# Singlet excitation operators as generators of U(n)

## 1. Conventions

Take $n$ orthonormal spatial orbitals $\phi_p$, the same for both spins $\sigma=\alpha,\beta$. Use atomic units: $\hbar=1$, lengths in bohr, energies in hartree. The fermion operators obey

$$\{a_{p\sigma},a^\dagger_{q\tau}\}=\delta_{pq}\delta_{\sigma\tau},\qquad \{a_{p\sigma},a_{q\tau}\}=0,\qquad a_{p\sigma}|\mathrm{vac}\rangle=0 .$$

Sum the bilinears over spin, or over orbitals:

$$E_{pq}=a^\dagger_{p\alpha}a_{q\alpha}+a^\dagger_{p\beta}a_{q\beta},\qquad F_{\sigma\tau}=\sum_r a^\dagger_{r\sigma}a_{r\tau}.$$

The $E_{pq}$ are the **singlet excitation operators**. The $F_{\sigma\tau}$ give the spin:

$$S_+=F_{\alpha\beta},\quad S_-=F_{\beta\alpha},\quad S_z=\tfrac12(F_{\alpha\alpha}-F_{\beta\beta}),\quad \mathbf S^2=S_-S_++S_z(S_z+1).$$

The eigenvalues of $\mathbf S^2$ and $S_z$ are $S(S+1)$ and $M$. The electron number is $N=\sum_pE_{pp}=F_{\alpha\alpha}+F_{\beta\beta}$.

## 2. The general statement

**Algebra.** For spin-orbital labels $i,j,k,l$ the anticommutators give

$$[a^\dagger_ia_j,a^\dagger_k]=\delta_{jk}a^\dagger_i,\qquad [a^\dagger_ia_j,a^\dagger_ka_l]=\delta_{jk}a^\dagger_ia_l-\delta_{il}a^\dagger_ka_j .\tag{1}$$

Sum the second relation over the spins of both bilinears, and take the adjoint of the definition:

$$[E_{pq},E_{rs}]=\delta_{qr}E_{ps}-\delta_{ps}E_{rq},\qquad E_{pq}^\dagger=E_{qp}.\tag{2}$$

These are the relations of the $n\times n$ matrix units. The anti-Hermitian combinations $iE_{pp}$, $E_{pq}-E_{qp}$ and $i(E_{pq}+E_{qp})$, with $p<q$, are $n^2$ in number. Their real span is the Lie algebra $\mathfrak u(n)$.

**Spin.** Again from (1),

$$[E_{pq},F_{\sigma\tau}]=a^\dagger_{p\sigma}a_{q\tau}-a^\dagger_{p\sigma}a_{q\tau}=0 .$$

Hence

$$[E_{pq},S_z]=[E_{pq},S_\pm]=[E_{pq},\mathbf S^2]=[E_{pq},N]=0 .\tag{3}$$

So $E_{pq}$ is a scalar, or singlet, under spin rotations.

**Exponential.** Let $K$ be an anti-Hermitian matrix with elements $\kappa_{pq}=-\kappa_{qp}^*$, and set $\hat\kappa=\sum_{pq}\kappa_{pq}E_{pq}$. By (2), $\hat\kappa^\dagger=-\hat\kappa$, so $e^{-\hat\kappa}$ is unitary. By (1), $[\hat\kappa,a^\dagger_{q\sigma}]=\sum_pa^\dagger_{p\sigma}\kappa_{pq}$. Each further commutator brings one more factor $K$, and the nested-commutator series sums to

$$e^{-\hat\kappa}a^\dagger_{q\sigma}e^{\hat\kappa}=\sum_pa^\dagger_{p\sigma}U_{pq},\qquad U=e^{-K}.\tag{4}$$

Since $e^{-\hat\kappa}|\mathrm{vac}\rangle=|\mathrm{vac}\rangle$, each determinant goes into the same determinant of the rotated orbitals $\tilde\phi_q=\sum_p\phi_pU_{pq}$. Every unitary $U$ can be written as $e^{-K}$, and two successive transformations (4) multiply their matrices. The operators $e^{-\hat\kappa}$ therefore represent U($n$) on Fock space. By (3) they conserve $N$, $S$ and $M$.

**Casimir operator.** Put $Q=\sum_{pq\sigma\tau}a^\dagger_{p\sigma}a^\dagger_{q\tau}a_{q\sigma}a_{p\tau}$. Normal ordering gives

$$\sum_{pq}E_{pq}E_{qp}=nN-Q,\qquad \sum_{\sigma\tau}F_{\sigma\tau}F_{\tau\sigma}=2N+Q .$$

By the definitions of Section 1 the second sum is also $\tfrac12N^2+2\mathbf S^2$. Eliminate $Q$:

$$\sum_{pq}E_{pq}E_{qp}=(n+2)N-\tfrac12N^2-2\mathbf S^2 .\tag{5}$$

Thus $N$ and $S$ fix the quadratic Casimir operator of U($n$).

## 3. H₂ in a minimal basis

For $n=1$ the single generator is $N$. The smallest non-commuting case is $n=2$, and two electrons are the fewest that allow two values of $S$.

Fix two protons A and B at a distance $R$. Put one real, normalised $s$ function on each, $\chi_A$ and $\chi_B$, of equal shape and with overlap $\lambda$. The orthonormal orbitals

$$\phi_1=\frac{\chi_A+\chi_B}{\sqrt{2(1+\lambda)}},\qquad \phi_2=\frac{\chi_A-\chi_B}{\sqrt{2(1-\lambda)}}$$

are even and odd under inversion.

**States.** Two electrons in four spin orbitals give six states. Four have $M=0$:

$$|pq\rangle=a^\dagger_{p\alpha}a^\dagger_{q\beta}|\mathrm{vac}\rangle .$$

On these $S_+|pq\rangle=a^\dagger_{p\alpha}a^\dagger_{q\alpha}|\mathrm{vac}\rangle$, and applying $S_-$ gives $\mathbf S^2|pq\rangle=|pq\rangle-|qp\rangle$. Symmetric combinations are singlets:

$$|G\rangle=|11\rangle,\qquad |O\rangle=\frac{|12\rangle+|21\rangle}{\sqrt2},\qquad |D\rangle=|22\rangle .$$

The antisymmetric combination and the two states with $M=\pm1$ form the triplet:

$$|T_0\rangle=\frac{|12\rangle-|21\rangle}{\sqrt2},\quad |T_+\rangle=a^\dagger_{1\alpha}a^\dagger_{2\alpha}|\mathrm{vac}\rangle,\quad |T_-\rangle=a^\dagger_{1\beta}a^\dagger_{2\beta}|\mathrm{vac}\rangle .$$

**Generators.** From (1),

$$E_{pq}|rs\rangle=\delta_{qr}|ps\rangle+\delta_{qs}|rp\rangle .$$

So $E_{21}|G\rangle=\sqrt2|O\rangle$, $E_{21}|O\rangle=\sqrt2|D\rangle$ and $E_{21}|D\rangle=0$. In the singlet basis $(G,O,D)$,

$$E_{11}=\begin{pmatrix}2&0&0\\0&1&0\\0&0&0\end{pmatrix},\qquad E_{22}=\begin{pmatrix}0&0&0\\0&1&0\\0&0&2\end{pmatrix},$$

$$E_{12}=\sqrt2\begin{pmatrix}0&1&0\\0&0&1\\0&0&0\end{pmatrix},\qquad E_{21}=\sqrt2\begin{pmatrix}0&0&0\\1&0&0\\0&1&0\end{pmatrix}.\tag{6}$$

In $E_{12}|T_0\rangle$ and $E_{21}|T_0\rangle$ the two terms cancel. On $|T_\pm\rangle$ the Pauli principle blocks the transfer. Therefore

$$E_{pq}|T_M\rangle=\delta_{pq}|T_M\rangle .\tag{7}$$

**Check of (2).** Multiplying the matrices (6),

$$[E_{12},E_{21}]=\mathrm{diag}(2,0,-2)=E_{11}-E_{22},\qquad [E_{11},E_{12}]=E_{12}=-[E_{22},E_{12}].$$

Also $[E_{11},E_{22}]=0$ and $E_{21}=E_{12}^\dagger$; the remaining commutators follow by taking adjoints. On the triplet both sides of the commutator in (2) vanish.

**Check of (3).** No $E_{pq}$ connects a singlet with a triplet state. On the singlet block the spin operators are zero. On the triplet block each $E_{pq}$ is a multiple of the unit matrix. The two sets commute on both blocks.

**Irreducible blocks.** Define

$$L_+=E_{12},\qquad L_-=E_{21},\qquad L_z=\tfrac12(E_{11}-E_{22}).$$

By (2), $[L_z,L_\pm]=\pm L_\pm$ and $[L_+,L_-]=2L_z$. This is an angular-momentum algebra acting on the orbital label; write $\ell(\ell+1)$ for the eigenvalues of $\mathbf L^2$. The fourth generator, $N$, commutes with it. Since $\sum_{pq}E_{pq}E_{qp}=\tfrac12N^2+2\mathbf L^2$, equation (5) with $n=2$ becomes

$$\mathbf L^2+\mathbf S^2=\tfrac12N(4-N).\tag{8}$$

One electron or one hole has $S=\tfrac12$, and the empty and full states have $S=0$. Equation (8) then sorts all 16 states of Fock space:

| $N$ | $S$ | $\ell$ | states, $(2S+1)(2\ell+1)$ |
|---|---|---|---|
| 0 | 0 | 0 | 1 |
| 1 | 1/2 | 1/2 | 4 |
| 2 | 0 | 1 | 3 |
| 2 | 1 | 0 | 3 |
| 3 | 1/2 | 1/2 | 4 |
| 4 | 0 | 0 | 1 |

The three two-electron singlets form one irreducible representation of U(2). The triplet is three copies of a one-dimensional representation, one for each $M$.

## 4. Finite rotations in closed form

**From the orbitals.** Write an $M=0$ state as $\sum_{pq}C_{pq}|pq\rangle$. Equation (4) gives

$$C\to UCU^{\mathsf T}.\tag{9}$$

This map keeps a symmetric $C$ symmetric and multiplies an antisymmetric $C$ by $\det U$. A singlet with amplitudes $(c_G,c_O,c_D)$ has $C_{11}=c_G$, $C_{12}=C_{21}=c_O/\sqrt2$ and $C_{22}=c_D$. Its amplitudes are multiplied by

$$\Gamma(U)=\begin{pmatrix}U_{11}^2&\sqrt2\,U_{11}U_{12}&U_{12}^2\\ \sqrt2\,U_{11}U_{21}&U_{11}U_{22}+U_{12}U_{21}&\sqrt2\,U_{12}U_{22}\\ U_{21}^2&\sqrt2\,U_{21}U_{22}&U_{22}^2\end{pmatrix}.\tag{10}$$

**From the generators.** On the triplet, (7) gives $e^{-\hat\kappa}=e^{-\mathrm{tr}K}=\det U$, in agreement with (9).

On the singlets take the real rotation $\hat\kappa=\theta\hat A$ with $\hat A=E_{12}-E_{21}$. With $x=\cos\theta$ and $y=\sin\theta$,

$$K=\theta\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad U=\begin{pmatrix}x&-y\\y&x\end{pmatrix},\qquad \tilde\phi_1=x\phi_1+y\phi_2 .$$

The matrices (6) give $\hat A^3=-4\hat A$, so the exponential series collapses to three terms:

$$e^{-\theta\hat A}=1-\frac{\sin2\theta}{2}\hat A+\frac{1-\cos2\theta}{4}\hat A^2=\begin{pmatrix}x^2&-\sqrt2\,xy&y^2\\ \sqrt2\,xy&x^2-y^2&-\sqrt2\,xy\\ y^2&\sqrt2\,xy&x^2\end{pmatrix}.\tag{11}$$

This is (10) for the same $U$. Exponentiating the many-electron generator and rotating the orbitals give the same matrix.

## 5. Hamiltonian and numbers

Take the non-relativistic, spin-free Hamiltonian with fixed nuclei:

$$H=\sum_{pq}h_{pq}E_{pq}+\frac12\sum_{pqrs}(pq|rs)\,(E_{pq}E_{rs}-\delta_{qr}E_{ps})+\frac1R .$$

Here $h_{pq}$ contains the kinetic energy and the nuclear attraction, and $(pq|rs)$ is the Coulomb integral between the densities $\phi_p\phi_q$ and $\phi_r\phi_s$. As a polynomial in the $E_{pq}$, $H$ conserves $S$ and $M$.

Integrals with an odd number of indices 2 vanish by inversion symmetry. Put $J_{pq}=(pp|qq)$ and $X=(12|12)$. Inserting (6) and (7) gives the singlet block and the triplet energy $W_T$:

$$H_S=\begin{pmatrix}W_G&0&X\\0&W_O&0\\X&0&W_D\end{pmatrix},$$

$$W_G=2h_{11}+J_{11}+\frac1R,\qquad W_D=2h_{22}+J_{22}+\frac1R,$$

$$W_{O,T}=h_{11}+h_{22}+J_{12}\pm X+\frac1R .$$

**Integrals.** Let each $\chi$ be a single Gaussian $(2\zeta/\pi)^{3/4}e^{-\zeta r^2}$, so that $\lambda=e^{-\zeta R^2/2}$. By the Gaussian product theorem, $\chi_A\chi_B$ is $\lambda$ times a density of the form $\chi^2$ centred at the midpoint. The potential of such a unit density at distance $d$, and the repulsion of two of them a distance $d$ apart, are

$$f(d)=\frac{\mathrm{erf}(\sqrt{2\zeta}\,d)}{d},\qquad w(d)=\frac{\mathrm{erf}(\sqrt\zeta\,d)}{d},$$

with $f(0)=2\sqrt{2\zeta/\pi}$ and $w(0)=2\sqrt{\zeta/\pi}$. Adding the kinetic terms,

$$h_{AA}=\tfrac32\zeta-f(0)-f(R),\qquad h_{AB}=\lambda\left[\tfrac12\zeta(3-\zeta R^2)-2f(R/2)\right].$$

With the upper sign for $p=1$ and the lower for $p=2$,

$$h_{pp}=\frac{h_{AA}\pm h_{AB}}{1\pm\lambda},\qquad J_{pp}=\frac{(1+2\lambda^2)w(0)+w(R)\pm4\lambda w(R/2)}{2(1\pm\lambda)^2},$$

$$J_{12}=\frac{(1-2\lambda^2)w(0)+w(R)}{2(1-\lambda^2)},\qquad X=\frac{w(0)-w(R)}{2(1-\lambda^2)} .$$

Take $R$ = 1.4 bohr and an assumed exponent $\zeta$ = 0.4 bohr⁻². All numbers below belong to this model. The overlap is $\lambda$ = 0.6757, and in hartree:

| Integral | Value | Energy | Value |
|---|---|---|---|
| $h_{11}$ | -1.1781 | $W_G$ | -0.9762 |
| $h_{22}$ | -0.5041 | $W_O$ | -0.2543 |
| $J_{11}$ | 0.6658 | $W_D$ | 0.2734 |
| $J_{22}$ | 0.5673 | $W_T$ | -0.5298 |
| $J_{12}$ | 0.5759 | | |
| $X$ | 0.1378 | | |

**Eigenstates.** $|O\rangle$ is an eigenstate. With $\Delta=\tfrac12(W_D-W_G)>0$, the other two singlets have

$$W_\pm=\tfrac12(W_G+W_D)\pm\sqrt{\Delta^2+X^2},$$

that is, $W_-$ = -0.9912 and $W_+$ = 0.2884 hartree. The lowest two-electron level is $W_-$, with

$$|\Psi_0\rangle=\cos\eta\,|G\rangle-\sin\eta\,|D\rangle,\qquad \tan2\eta=X/\Delta ,$$

and $\eta$ = 0.1085 rad.

## 6. What a rotation changes

**Rotating the state.** The first column of (11) gives

$$e^{-\theta\hat A}|G\rangle=x^2|G\rangle+\sqrt2\,xy\,|O\rangle+y^2|D\rangle .$$

This is the determinant with $\tilde\phi_1$ doubly occupied. It is a singlet at every $\theta$, with energy

$$W(\theta)=x^4W_G+y^4W_D+2x^2y^2(W_O+X).$$

**Dropping the spin sum.** Reverse the sign of the $\beta$ part of the generator:

$$\hat A'=(a^\dagger_{1\alpha}a_{2\alpha}-a^\dagger_{2\alpha}a_{1\alpha})-(a^\dagger_{1\beta}a_{2\beta}-a^\dagger_{2\beta}a_{1\beta}).$$

The argument for (4) applies to each spin separately. The $\alpha$ orbitals turn by $\theta$ and the $\beta$ orbitals by $-\theta$:

$$e^{-\theta\hat A'}|G\rangle=x^2|G\rangle-y^2|D\rangle-\sqrt2\,xy\,|T_0\rangle .$$

This state still has $M=0$, but

$$\langle\mathbf S^2\rangle'=\sin^22\theta,\qquad W'(\theta)=x^4W_G+y^4W_D+2x^2y^2(W_T-X).$$

So $e^{-\theta\hat A'}$ is unitary and conserves $N$ and $M$, yet it does not conserve $S$. In the table the amplitudes and $W$ refer to $\hat A$, the primed columns to $\hat A'$; energies are in hartree.

| $\theta$ | $c_G$ | $c_O$ | $c_D$ | $W$ | $W'$ | $\langle\mathbf S^2\rangle'$ |
|---|---|---|---|---|---|---|
| 0 | 1 | 0 | 0 | -0.9762 | -0.9762 | 0 |
| $\pi/12$ | 0.9330 | 0.3536 | 0.0670 | -0.8631 | -0.9320 | 0.25 |
| $\pi/6$ | 0.7500 | 0.6124 | 0.2500 | -0.5757 | -0.7823 | 0.75 |
| $\pi/4$ | 0.5000 | 0.7071 | 0.5000 | -0.2339 | -0.5095 | 1.00 |

**Rotating the basis.** At $\theta=\pi/4$ the orbitals $(\phi_1+\phi_2)/\sqrt2$ and $(\phi_2-\phi_1)/\sqrt2$ have their larger coefficients on A and on B respectively. Between the singlets $(\tilde G,\tilde O,\tilde D)$ built from them, the Hamiltonian in hartree is

$$\Gamma^{\mathsf T}H_S\Gamma=\begin{pmatrix}-0.2339&0.4418&0.0203\\ 0.4418&-0.4891&0.4418\\ 0.0203&0.4418&-0.2339\end{pmatrix}.$$

Since $\Gamma$ is orthogonal, the eigenvalues remain $W_-$, $W_O$ and $W_+$. The triplet stays decoupled at $W_T$. The weight of the open-shell singlet in $|\Psi_0\rangle$ depends on the orbitals: it is zero for $|O\rangle$ and $\tfrac12(1+\sin2\eta)$ = 0.608 for $|\tilde O\rangle$.

**An invariant.** By (9), $\det C\to(\det U)^2\det C$. Hence

$$|\det C|=\left|c_Gc_D-\tfrac12c_O^2\right|$$

is unchanged by all of U(2). It is zero for $|G\rangle$ and $\tfrac12\sin2\eta$ = 0.1077 for $|\Psi_0\rangle$. No orbital rotation turns the closed-shell determinant into the ground state, although both lie in the same irreducible representation.

As $\theta$ runs from 0 to $\pi/2$, with $R$ = 1.4 bohr and $\zeta$ = 0.4 bohr⁻² fixed, the plotted energies $W(\theta)$ and $W'(\theta)$ of the rotated determinants both rise from $W_G$ to $W_D$. In between, the spin-mixed state generated by $\hat A'$ lies below the singlet generated by $\hat A$, by at most 0.2755 hartree at $\theta=\pi/4$. Neither curve reaches the ground-state level $W_-$, which lies 0.0150 hartree below their common minimum at $\theta=0$.

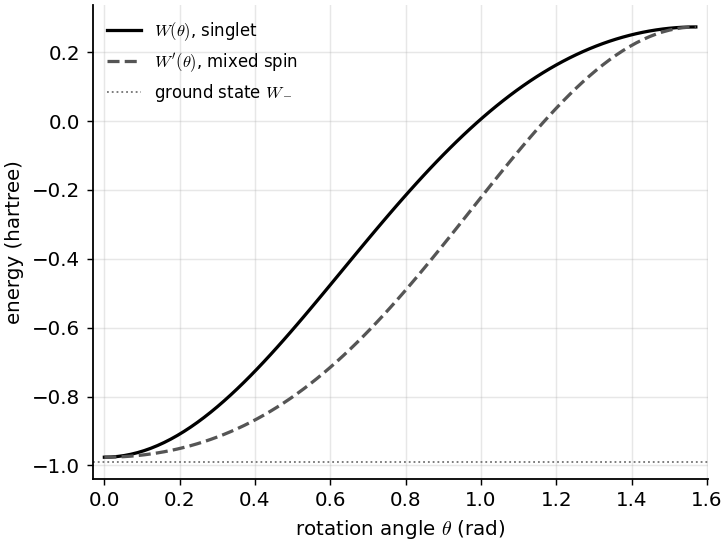

## 7. Comparison with the general statement

The general column rests on the anticommutation relations and on one orthonormal orbital set shared by both spins. Neither column depends on $R$ or $\zeta$.

| General $n$ | H₂, $n=2$, $N=2$ |
|---|---|
| $n^2$ generators obeying (2) | four generators, (6) and (7), equivalent to $N$, $L_z$, $L_\pm$ |
| $E_{pq}$ commutes with the spin operators, (3) | no singlet–triplet elements; $E_{pq}=\delta_{pq}$ for each $M$ of the triplet |
| Casimir operator fixed by $N$ and $S$, (5) | 6 on the singlets, 2 on the triplet |
| $e^{-\hat\kappa}$ rotates orbitals by $U=e^{-K}$, (4) | $\Gamma(U)$ on the singlets, $\det U$ on the triplet |
| $e^{-\hat\kappa}$ conserves $S$ and $M$ | singlets mix among themselves; each triplet state is multiplied by a phase |